**Student:** A phosphorus profile in silicon falls with depth, and an end-of-range defect band below it emits interstitials. You say the phosphorus can flow toward the surface, up its own gradient. Fick's law with a positive diffusivity forbids that.

**Lecturer:** Fick's law holds here for the species that moves, and substitutional phosphorus does not move. These are the premises.

1. Substitutional phosphorus, of concentration $C_A$, is immobile. The mobile species is the neutral phosphorus–interstitial pair, of concentration $C_P$, with a uniform diffusivity $D_P>0$.
2. All species are dilute and the temperature is uniform. Pairs form and dissolve by $\mathrm{P}^+ + \mathrm{I}^0 + e^- \rightleftharpoons (\mathrm{PI})^0$, and no other reaction consumes phosphorus.
3. The electron density $n$ is uniform. It is absorbed in the forward rate constant $k_f$, so $k_f$, the dissociation rate $k_r$ and $K=k_f/k_r$ are uniform. $K$ has the unit of a volume.
4. The neutral-interstitial profile $C_I>0$ is steady and prescribed by the source.

A neutral pair has no drift term, and each pair carries one phosphorus atom. The dopant flux is therefore the pair flux,
$$\mathbf J=-D_P\nabla C_P .$$

**Student:** That flux contains $C_P$. I asked about $C_A$.

**Lecturer:** The reaction links them. Let $R=k_r(KC_AC_I-C_P)$ be the net rate of pairing. The balances are
$$\partial_t C_A=-R,\qquad \partial_t C_P=-\nabla\cdot\mathbf J+R .$$
Solve the second one for $C_P$:
$$C_P=KC_AC_I-\frac{1}{k_r}\left(\partial_t C_P+\nabla\cdot\mathbf J\right).$$
Now let $k_r\to\infty$ at fixed $K$, with the bracket and its gradient bounded. The last term and its gradient vanish, which leaves local equilibrium,
$$C_P=KC_AC_I .$$

**Student:** Does the reaction actually drive the system to that state?

**Lecturer:** Switch off transport and follow the departure $\Delta=C_P-KC_IC_A$ at fixed $C_I$. Since $R=-k_r\Delta$,
$$\frac{d\Delta}{dt}=R+KC_IR=-k_r(1+KC_I)\,\Delta .$$
The departure decays at the rate $k_r(1+KC_I)$.

Insert local equilibrium in the flux. Because $K$ is uniform, it passes through the gradient, and the product rule gives
$$\boxed{\mathbf J=-D_PK\left(C_I\nabla C_A+C_A\nabla C_I\right)}$$
Divide and multiply by $C_AC_I$ to get the logarithmic form,
$$\mathbf J=-D_PC_P\left(\mathbf g_A+\mathbf g_I\right),\qquad \mathbf g_A=\nabla\ln C_A,\quad \mathbf g_I=\nabla\ln C_I .$$

**Student:** So the flux is uphill when the two gradients oppose each other and $\mathbf g_I$ is the longer one?

**Lecturer:** In one dimension, yes. In general, define uphill as $\mathbf J\cdot\nabla C_A>0$ and use $\nabla C_A=C_A\mathbf g_A$:
$$\mathbf J\cdot\nabla C_A=-D_PC_PC_A\left(|\mathbf g_A|^2+\mathbf g_A\cdot\mathbf g_I\right).$$
The prefactor $D_PC_PC_A$ is positive, so the flux is uphill if and only if
$$\boxed{-\,\mathbf g_A\cdot\mathbf g_I>|\mathbf g_A|^2}$$
The component of $\mathbf g_I$ along $\mathbf g_A$ must point against $\mathbf g_A$ and exceed it in magnitude.

**Student:** Why insist on the component?

**Lecturer:** Take $\mathbf g_A=(-1,0)$ and $\mathbf g_I=(1/2,3)$ in some inverse length. The angle between them is obtuse and $\mathbf g_I$ is longer. Yet $-\mathbf g_A\cdot\mathbf g_I=1/2$, which is less than $|\mathbf g_A|^2=1$. The flux has a large sideways part, and its part along $\nabla C_A$ runs downhill.

In one dimension the vectors have no sideways part. With $r=-g_I/g_A$ the criterion becomes $r>1$.

**Student:** It still looks like something for nothing. Atoms that climb a gradient should violate the second law.

**Lecturer:** Compute the entropy production of pair diffusion. A dilute pair has the chemical potential $\mu_P=\mu_P^0+k_BT\ln C_P$, with $\mu_P^0$ uniform. The production per volume is
$$-\frac{\mathbf J\cdot\nabla\mu_P}{T}=k_BD_P\frac{|\nabla C_P|^2}{C_P}\ge 0 .$$
The pairs run down their own gradient. That gradient can point against $\nabla C_A$, because $C_P$ also contains $C_I$.

**Student:** Suppose I count all phosphorus, paired or not. Is the flux still uphill?

**Lecturer:** Within a window. The total is $C_T=C_A+C_P=C_A(1+KC_I)$. Let $\theta=KC_I/(1+KC_I)$ be the paired fraction, which lies between 0 and 1. Differentiating the logarithm gives
$$\nabla\ln C_T=\mathbf g_A+\theta\,\mathbf g_I .$$
In one dimension, $J=-D_PC_P(1-r)g_A$ and $dC_T/dx=C_T(1-\theta r)g_A$. Their product is positive when $(1-r)(1-\theta r)<0$, that is, when
$$1<r<\frac1\theta .$$
Beyond $r=1/\theta$ the gradient of the total has itself changed sign, and the flux runs down it.

**Student:** My next objection is premise 3. Phosphorus is a donor, so $n$ follows the phosphorus.

**Lecturer:** Then relax that premise and write $K=K_0n$ with uniform $K_0$. The logarithmic gradient of $C_P$ gains the term $\nabla\ln n$. Suppose the charge comes from ionised phosphorus and nondegenerate carriers, with local neutrality $n-p=C_A$ and $np=n_i^2$. Elimination of $p$ gives
$$n=\frac{C_A}{2}+\sqrt{\frac{C_A^2}{4}+n_i^2},\qquad \nabla\ln n=\eta\,\mathbf g_A,\qquad \eta=\frac{C_A}{\sqrt{C_A^2+4n_i^2}} .$$
The electrons strengthen the downhill term by the factor $1+\eta$. In one dimension the criterion becomes $r>1+\eta$, and uniform $n$ is the limit $C_A/n_i\to0$. I'll check this condition in the example.

**Student:** And for finite $k_r$, how far off is the flux?

**Lecturer:** Put the leading solution $E=KC_AC_I$ into the term that was dropped. With $C_I$ steady, $\partial_tC_P=KC_I\,\partial_tC_A$. The sum of the two balances is $\partial_t(C_A+C_P)=-\nabla\cdot\mathbf J$. Together they give $\partial_tC_P=-\theta\,\nabla\cdot\mathbf J$, so
$$\partial_tC_P+\nabla\cdot\mathbf J=(1-\theta)\nabla\cdot\mathbf J=-(1-\theta)D_P\nabla^2E .$$
To first order in $1/k_r$,
$$C_P=E+(1-\theta)\lambda^2\nabla^2E,\qquad \lambda=\sqrt{D_P/k_r} .$$
In one dimension the flux changes by the relative amount
$$\rho=\lambda^2\,\frac{\left[(1-\theta)E''\right]'}{E'} ,$$
where primes are derivatives with respect to $x$ and $E'\neq0$.

**Student:** What does my solver gain from all this?

**Lecturer:** It can drop the fast reaction and keep one dopant unknown. Since $C_P=\theta C_T$,
$$\partial_tC_T=\nabla\cdot\left[D_P\nabla(\theta C_T)\right].$$
The rate $k_r$ no longer appears. On a one-dimensional grid of spacing $h$, the flux between nodes $i$ and $i+1$ is
$$J_{i+1/2}=-\frac{D_PK}{h}\left(C_{A,i+1}C_{I,i+1}-C_{A,i}C_{I,i}\right).$$

**Student:** My code has two separate terms, with arithmetic means of the prefactors. Must I rewrite it?

**Lecturer:** No. With bars for the means and $\delta$ for the differences between the two nodes, multiplying out gives
$$\bar C_I\,\delta C_A+\bar C_A\,\delta C_I=C_{A,i+1}C_{I,i+1}-C_{A,i}C_{I,i} .$$
The two forms are the same flux. For $C_A$ falling from $i$ to $i+1$, it is uphill when the product rises, which means
$$\ln\frac{C_{I,i+1}}{C_{I,i}}>\ln\frac{C_{A,i}}{C_{A,i+1}} .$$
The grid thus obeys the criterion in finite-difference form.

**Student:** Could I keep just the first term, with an enhanced diffusivity $D_PKC_I$?

**Lecturer:** That flux would satisfy $\mathbf J\cdot\nabla C_A=-D_PKC_I|\nabla C_A|^2\le0$. It cannot run uphill, whatever the interstitial profile. The second term carries the effect.

**Student:** Then show me numbers for the end-of-range source.

**Lecturer:** Let $x$ be the depth, positive into the silicon, with the surface at $x=0$ and the source at $x=x_s$. Between them the model profiles are
$$C_A=N_0e^{-x/L},\qquad C_I=C_s\left[1+(S-1)\frac{x}{x_s}\right],\qquad S>1 .$$
The linear $C_I$ is prescribed, as premise 4 allows. The logarithmic gradients are
$$g_A=-\frac1L,\qquad g_I=\frac{S-1}{x_s+(S-1)x} .$$
They have opposite signs. The condition $g_I>1/L$ rearranges to
$$x<x_c=L-\frac{x_s}{S-1} .$$
An uphill zone exists below the surface if $x_c>0$, hence if $S>1+x_s/L$.

The exercise gives $N_0=$ 10¹⁷ cm⁻³, $L=$ 30 nm, $x_s=$ 100 nm and an evaluation depth of 15 nm. The remaining parameters are assumed for the model:

- surface interstitial concentration $C_s=$ 10¹¹ cm⁻³
- source ratio $S=$ 200
- pairing constant $K=$ 10⁻¹⁷ cm³
- pair diffusivity $D_P=$ 2 × 10⁻¹¹ cm²/s
- dissociation rate $k_r=$ 1000 s⁻¹
- intrinsic carrier density at the anneal temperature $n_i=$ 3 × 10¹⁸ cm⁻³

At the evaluation depth the formulas give:

| Quantity | Value |
|---|---|
| $C_A$ | 6.07 × 10¹⁶ cm⁻³ |
| $C_I$ | 3.08 × 10¹² cm⁻³ |
| $C_P=KC_AC_I$ | 1.87 × 10¹² cm⁻³ |
| $g_A$ | −0.0333 nm⁻¹ |
| $g_I$ | 0.0645 nm⁻¹ |
| $r=-g_I/g_A$ | 1.94 |
| Flux term from $\nabla C_A$ | 1.25 × 10⁷ cm⁻² s⁻¹ |
| Flux term from $\nabla C_I$ | −2.41 × 10⁷ cm⁻² s⁻¹ |
| Total flux $J$ | −1.17 × 10⁷ cm⁻² s⁻¹ |

**Student:** The total is negative, so the phosphorus moves toward the surface, where $C_A$ is higher. Do your two approximations survive?

**Lecturer:** For the electrons, $\eta=$ 0.0101, and $r$ exceeds $1+\eta$. For the finite dissociation rate, $\lambda=$ 1.41 nm and $\rho=$ 0.0114. Its magnitude is below 1, so the first-order correction does not reverse the flux. The total phosphorus gradient gives the same verdict, because $r$ is less than $1/\theta=$ 3.24 × 10⁴.

**Student:** And where does the uphill flow stop?

**Lecturer:** At $x_c=$ 29.5 nm, where the product $C_AC_I$ has its maximum and $J=0$. Above that depth the pairs flow toward the surface, up the phosphorus gradient. Between $x_c$ and the source they flow deeper, down the phosphorus gradient. With these values of $L$ and $x_s$, the uphill zone requires a source ratio $S$ above 4.33.

Depth $x$ runs from the surface to the source at 100 nm in the plot of the flux $J$ and its two terms, with $L=$ 30 nm, $S=$ 200 and the other parameters fixed at their values in the example. The term from $\nabla C_A$ is positive throughout, while the term from $\nabla C_I$ is negative and the larger in magnitude above $x_c$. Their sum is therefore negative near the surface and changes sign at $x_c$.

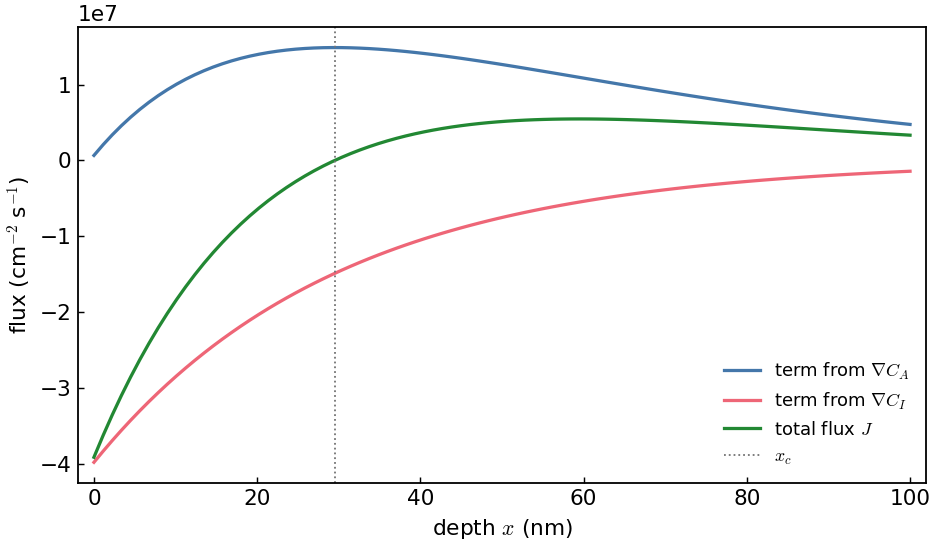

